# Why slow phonons can hardly flip a Kramers doublet

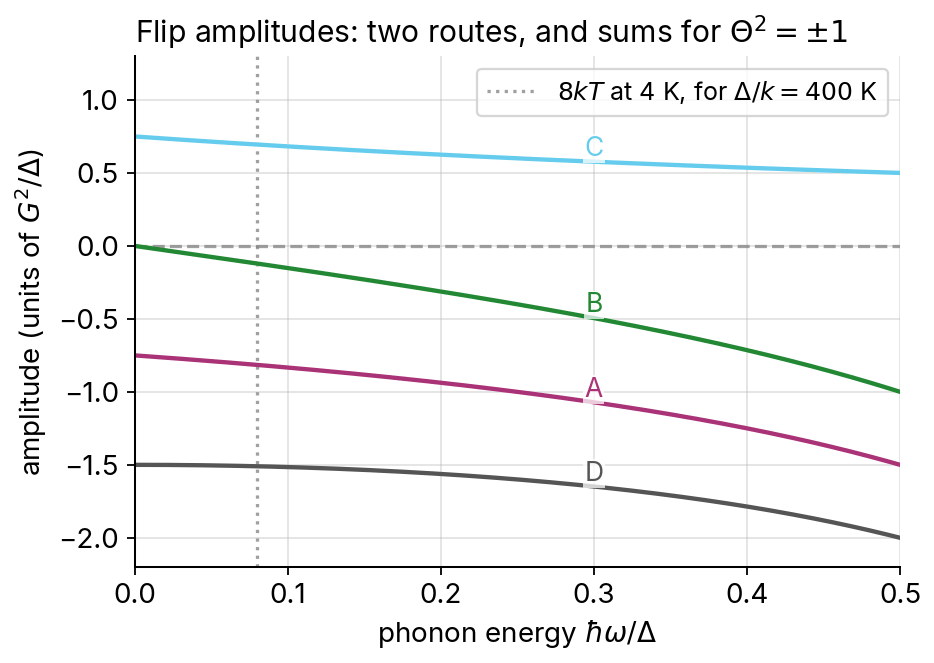

The model ion has angular momentum 3/2 and sits in a crystal field without a magnetic field. Its ground doublet lies $\Delta$ below an excited one. Second-order perturbation theory gives the amplitude for flipping the ground doublet by absorbing one phonon and emitting another of equal energy $\hbar\omega$; $G$ is the strain coupling.

## Two routes, opposite signs

1. **At the left edge, A and C start equally far from the dashed line, on opposite sides.** In A absorption comes first, in C emission. Time reversal $\Theta$ relates the two orders by the factor $\Theta^2$, which is $-1$ for an odd number of electrons.

2. **To the right, A moves away from zero while C moves towards it.** Absorbing first brings the ion closer to the excited level, so A is divided by $\Delta-\hbar\omega$. Emitting first leaves it further away, and C is divided by $\Delta+\hbar\omega$.

3. **Their sum, B, starts at zero, but with a slope.** A static strain is unchanged by time reversal and cannot flip the doublet. A changing strain can, because its rate of change reverses sign under $\Theta$. That rate brings one factor of $\omega$.

## What the sign is worth

4. **D starts flat and far from zero.** It shows the same two routes with the relative sign reversed, as $\Theta^2=+1$ would require; it does not describe this ion.

5. **Read B and D at the right edge and divide.** The quotient is the number on the horizontal axis below them. This holds at every phonon energy: the cancellation multiplies the amplitude by exactly $\hbar\omega/\Delta$.

6. **The dotted line marks the phonons that matter most for relaxation at 4 K.** There the factor is 0.08, so the flip rate falls by $1/0.08^2\approx160$. On cooling, the line moves left and the protection grows. At low temperature this adds two powers to the relaxation law, turning $T^7$ into $T^9$.